# Conductance steps of a smooth hard-wall constriction

A gate-defined constriction in a two-dimensional electron gas has minimum width $d$, and its walls have radius of curvature $R_c$ at the neck. This text derives how the conductance rises from one plateau to the next, and applies the result to a model constriction at a LaAlO₃/SrTiO₃ interface.

## Premises and conventions

1. The electrons are independent, with one isotropic parabolic band of mass $m$ and spin degeneracy 2. There is no magnetic field.
2. The potential is zero between two hard walls at $y=\pm D(x)/2$. Current flows along $x$, and near the neck
$$D(x)=d+\frac{x^2}{R_c}.$$
Each wall then has curvature $\tfrac12D''(0)=1/R_c$ at $x=0$.
3. The walls open slowly, $d/R_c\ll1$, and terms that contain derivatives of the transverse modes with respect to $x$ are dropped. This is the adiabatic premise.
4. The barrier seen by each mode is replaced by its parabola at the neck.
5. The contacts are reflectionless, the temperature is zero and the bias is infinitesimal.

The Fermi wave number is $k_F$, so the Fermi energy is $E=\hbar^2k_F^2/2m$. Two further symbols measure the width in half Fermi wavelengths:
$$\nu=\frac{k_Fd}{\pi},\qquad z_n=\nu-n .$$

## Step 1: from two dimensions to one

At fixed $x$ the normalised transverse modes are
$$\chi_n(x,y)=\sqrt{\frac{2}{D}}\,\sin\!\left[\pi n\left(\frac yD+\frac12\right)\right],\qquad E_n(x)=\frac{\hbar^2\pi^2n^2}{2mD(x)^2},\qquad n=1,2,\dots$$

Insert $\psi=\varphi(x)\chi_n(x,y)$ into the Schrödinger equation:
$$\left[-\frac{\hbar^2}{2m}\varphi''+E_n(x)\varphi-E\varphi\right]\chi_n-\frac{\hbar^2}{2m}\left[2\varphi'\,\partial_x\chi_n+\varphi\,\partial_x^2\chi_n\right]=0 .$$

The second bracket could mix modes. Since $\chi_n$ depends on $x$ through $D$ alone, each of its terms carries a factor $D'$ or $D''$. For example, for $k\neq n$,
$$\int\chi_k\,\partial_x\chi_n\,dy=\frac{D'}{D}\,\frac{2kn}{k^2-n^2}\quad(k-n\ \text{even}),\qquad 0\quad(k-n\ \text{odd}).$$

For the stated profile $D'=2x/R_c$ and $D''=2/R_c$. Both vanish at fixed $x$ as $R_c\to\infty$. Premise 3 drops the second bracket, which leaves one independent equation per mode:
$$-\frac{\hbar^2}{2m}\varphi''+E_n(x)\varphi=E\varphi .$$

The narrowing of the channel has become a potential barrier $E_n(x)$.

## Step 2: the barrier top

Expand $D^{-2}$ to second order in $x$:
$$E_n(x)\simeq E_n(0)\left(1-\frac{2x^2}{R_cd}\right)=E_n(0)-\frac12m\omega_n^2x^2 .$$

Comparing coefficients and inserting $E_n(0)$ gives
$$\omega_n=\frac{\hbar\pi n}{md}\sqrt{\frac{2}{R_cd}} .$$

The natural length of this inverted parabola is $\ell_n=\sqrt{\hbar/(m\omega_n)}$. The expansion parameter at $|x|=\ell_n$ is
$$\frac{\ell_n^2}{R_cd}=\frac{1}{\pi n}\sqrt{\frac{d}{2R_c}},$$
which tends to zero with $d/R_c$.

## Step 3: transmission of an inverted parabola

Let $\xi=x/\ell_n$, $P=-i\,d/d\xi$ and $\varepsilon=[E-E_n(0)]/(\hbar\omega_n)$. The equation becomes
$$\tfrac12(P^2-\xi^2)\varphi=\varepsilon\varphi .$$

Define
$$A=\frac{P+\xi}{\sqrt2},\qquad B=\frac{P-\xi}{\sqrt2}.$$

From $[\xi,P]=i$ follow $[A,B]=i$ and $\tfrac12(P^2-\xi^2)=\tfrac12(AB+BA)$. With time $\tau$ in units of $1/\omega_n$, the Heisenberg equations are $dA/d\tau=A$ and $dB/d\tau=-B$, so
$$\xi(\tau)=\frac{A\,e^{\tau}-B\,e^{-\tau}}{\sqrt2}.$$

In the distant past the term with $B$ dominates, and a particle that comes from the left has $B>0$. In the distant future the term with $A$ dominates, and a particle that leaves to the right has $A>0$. Transmission is therefore the probability of $A>0$ for a state prepared with $B>0$.

In the representation where $B$ is multiplication by $b$, $A=i\,d/db$. The energy equation is $i(b\,d/db+\tfrac12)\varphi=\varepsilon\varphi$. Its solution for incidence from the left, normalised per unit $\varepsilon$, is
$$\varphi(b)=\frac{b^{-i\varepsilon-1/2}}{\sqrt{2\pi}}\quad(b>0),\qquad \varphi(b)=0\quad(b<0).$$

The change to the representation of $A$ is a Fourier transform with kernel $e^{iab}/\sqrt{2\pi}$. With a vanishing convergence factor, the Gamma-function integral gives, for $a$ of sign $\pm$,
$$\varphi(a)=C_\pm\frac{|a|^{i\varepsilon-1/2}}{\sqrt{2\pi}},\qquad C_\pm=\frac{\Gamma(\tfrac12-i\varepsilon)}{\sqrt{2\pi}}\,e^{\pm i\pi(1/2-i\varepsilon)/2}.$$

The functions $|a|^{i\varepsilon-1/2}/\sqrt{2\pi}$ on each half-line have the same normalisation per unit $\varepsilon$ as the incident state. Hence $|C_+|^2$ is the transmission probability and $|C_-|^2$ the reflection probability. With $|\Gamma(\tfrac12-i\varepsilon)|^2=\pi/\cosh\pi\varepsilon$,
$$T=|C_+|^2=\frac{e^{\pi\varepsilon}}{2\cosh\pi\varepsilon}=\frac{1}{1+e^{-2\pi\varepsilon}},\qquad |C_-|^2=1-T .$$

## Step 4: insert the geometry

The energy above the barrier top is
$$E-E_n(0)=\frac{\hbar^2\pi^2}{2md^2}(\nu^2-n^2)=\frac{\hbar^2\pi^2n}{md^2}\,z_n\left(1+\frac{z_n}{2n}\right).$$

Divide by $\hbar\omega_n$ and multiply by $2\pi$. The mass and the prefactor $n$ cancel:
$$2\pi\varepsilon=K z_n\left(1+\frac{z_n}{2n}\right),\qquad K=\pi^2\sqrt{\frac{2R_c}{d}} .$$

The correction $z_n/2n$ can be dropped when $K$ is large, for the following reason. Write $T(u)=1/(1+e^{-u})$. Its slope obeys $T'(u)=1/[4\cosh^2(u/2)]\le e^{-|u|}$. Since $\nu>0$, $z_n>-n$, and the bracket exceeds $\tfrac12$. Both the full and the linear exponent then have magnitude at least $K|z_n|/2$, and they differ by $Kz_n^2/2n$. With $t=K|z_n|$, the mean value theorem bounds the change in transmission:
$$|\Delta T_n|\le\frac{t^2e^{-t/2}}{2nK}\le\frac{8e^{-2}}{nK},$$
because $t^2e^{-t/2}$ has its maximum at $t=$ 4.

## Step 5: sum over modes

The modes do not mix, so the Landauer formula adds their transmissions at the Fermi energy. With $G_0=2e^2/h$,
$$\boxed{G=G_0\sum_{n=1}^{\infty}\frac{1}{1+\exp\!\left(-\pi^2z_n\sqrt{2R_c/d}\right)},\qquad z_n=\frac{k_Fd}{\pi}-n}$$

## Reading the result

**Position.** Mode $n$ is half open at $z_n=0$, where the neck is $n$ half Fermi wavelengths wide.

**Width.** Transmission rises from 1/10 to 9/10 while $Kz_n$ goes from $-\ln9$ to $\ln9$. The riser therefore occupies
$$\Delta\nu=\frac{2\ln9}{K},$$
the same for every $n$, while neighbouring risers are one unit of $\nu$ apart.

**Flatness.** One mode contributes the slope $K/4$ at the centre of its riser. Midway between two risers, the two nearest modes together contribute $K/[2\cosh^2(K/4)]$. The ratio of plateau slope to riser slope from these terms is $2/\cosh^2(K/4)$, which approaches $8e^{-K/2}$ for large $K$. The steps are sharp when
$$\pi^2\sqrt{\frac{2R_c}{d}}\gg1 .$$

**Which condition is stricter.** At $R_c=d$ the formula would already give $K=\pi^2\sqrt2$, or 14.0. The adiabatic premise $d/R_c\ll1$ is thus the stronger demand on the geometry, and it brings large $K$ with it.

## Illustration: a LaAlO₃/SrTiO₃ gated constriction

The model keeps the single band and hard walls of the premises. Its neck has an assumed width of 80 SrTiO₃ unit cells. The compiled room-temperature lattice constant, 3.905 Å (Zhang 2017), serves as the length unit and gives $d=$ 31.2 nm. The wall radius is assumed to be $R_c=$ 300 nm, and the sheet density is assumed to be $n_s=$ 2.6 × 10¹² cm⁻².

For a spin-degenerate circular Fermi surface, $n_s=k_F^2/2\pi$. Therefore:

- $k_F=\sqrt{2\pi n_s}=$ 0.404 nm⁻¹
- $\nu=k_Fd/\pi=$ 4.019
- $d/R_c=$ 0.104
- $K=$ 43.3

At $|x|=\ell_4=$ 13.0 nm the slope $D'=2\ell_4/R_c$ is 0.0870.

The modes next to the Fermi energy have these transmissions:

| $n$ | $z_n$ | $Kz_n$ | $T_n$ |
|---|---|---|---|
| 3 | 1.02 | 44.1 | 1.00 |
| 4 | 0.0192 | 0.830 | 0.696 |
| 5 | −0.981 | −42.4 | 3.76 × 10⁻¹⁹ |

Summing modes 1 to 8 gives $G=$ 3.70 $G_0$, or 2.86 × 10⁻⁴ A/V. The omitted modes add less than $e^{Kz_9}/(1-e^{-K})=$ 2.73 × 10⁻⁹⁴ $G_0$. The device model sits on its fourth riser: the first three modes are open and the fourth is partly open. Keeping the correction $z_n/2n$ changes $T_4$ by 4.21 × 10⁻⁴, below the bound $8e^{-2}/(nK)=$ 0.00626 for this mode.

Step 5, the sum over modes, is plotted across the fourth riser as $k_F$ varies at fixed $d=$ 31.2 nm, for the model's $R_c=$ 300 nm and, as a comparison outside the adiabatic premise, for $R_c=d$. Both curves are half-way up the step at $\nu=4$, but the rise from 1/10 to 9/10 takes $\Delta\nu=$ 0.102 for the model and 0.315 for $R_c=d$. The vertical line marks the model device, which lies just above the centre of the riser.

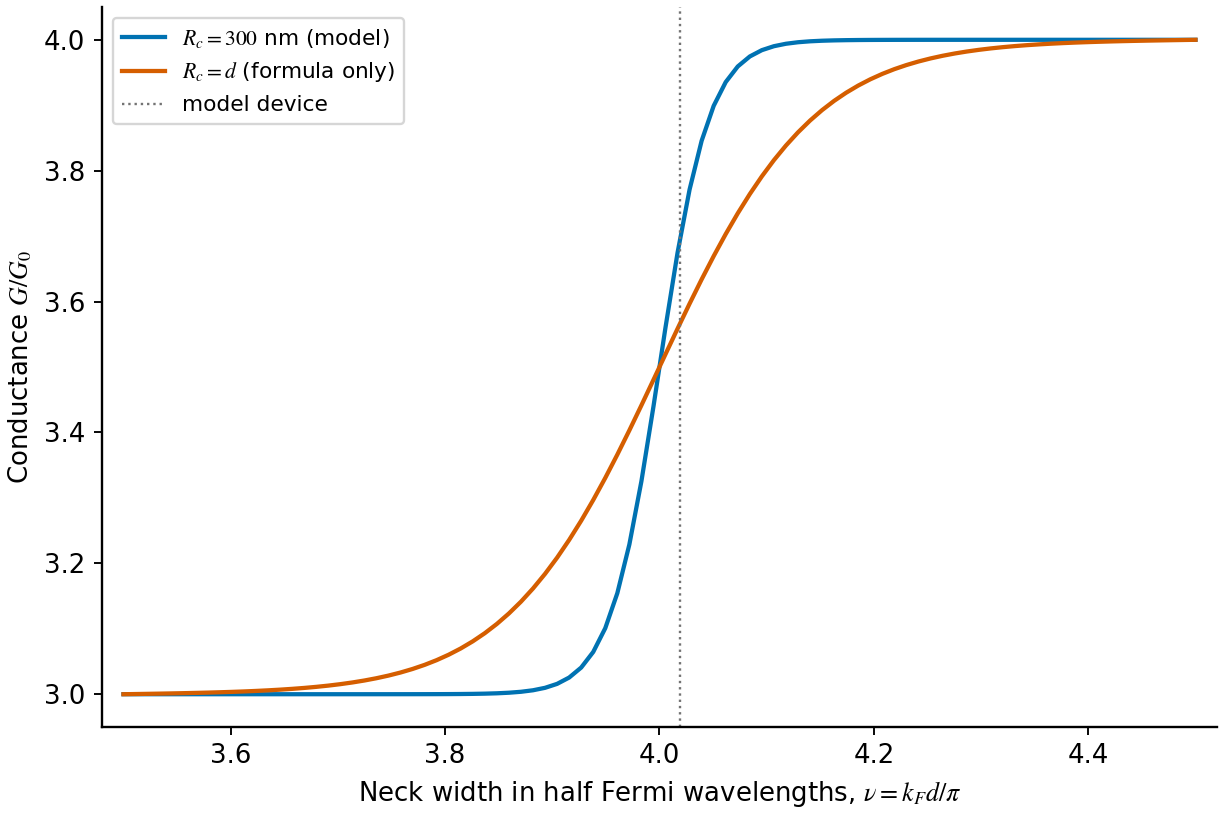

The riser width can be stated as a density change. At fixed $d$, $n_s=\pi\nu^2/(2d^2)$, so the fourth riser spans from 1/10 to 9/10
$$\Delta n_s=\frac{\pi}{2d^2}\left[\left(4+\frac{\ln9}{K}\right)^2-\left(4-\frac{\ln9}{K}\right)^2\right]=\frac{8\pi\ln9}{Kd^2},$$
which is 1.31 × 10¹¹ cm⁻². The centres of the fourth and fifth risers are $9\pi/(2d^2)=$ 1.45 × 10¹² cm⁻² apart. In this model the riser takes up a fraction 0.0903 of that spacing.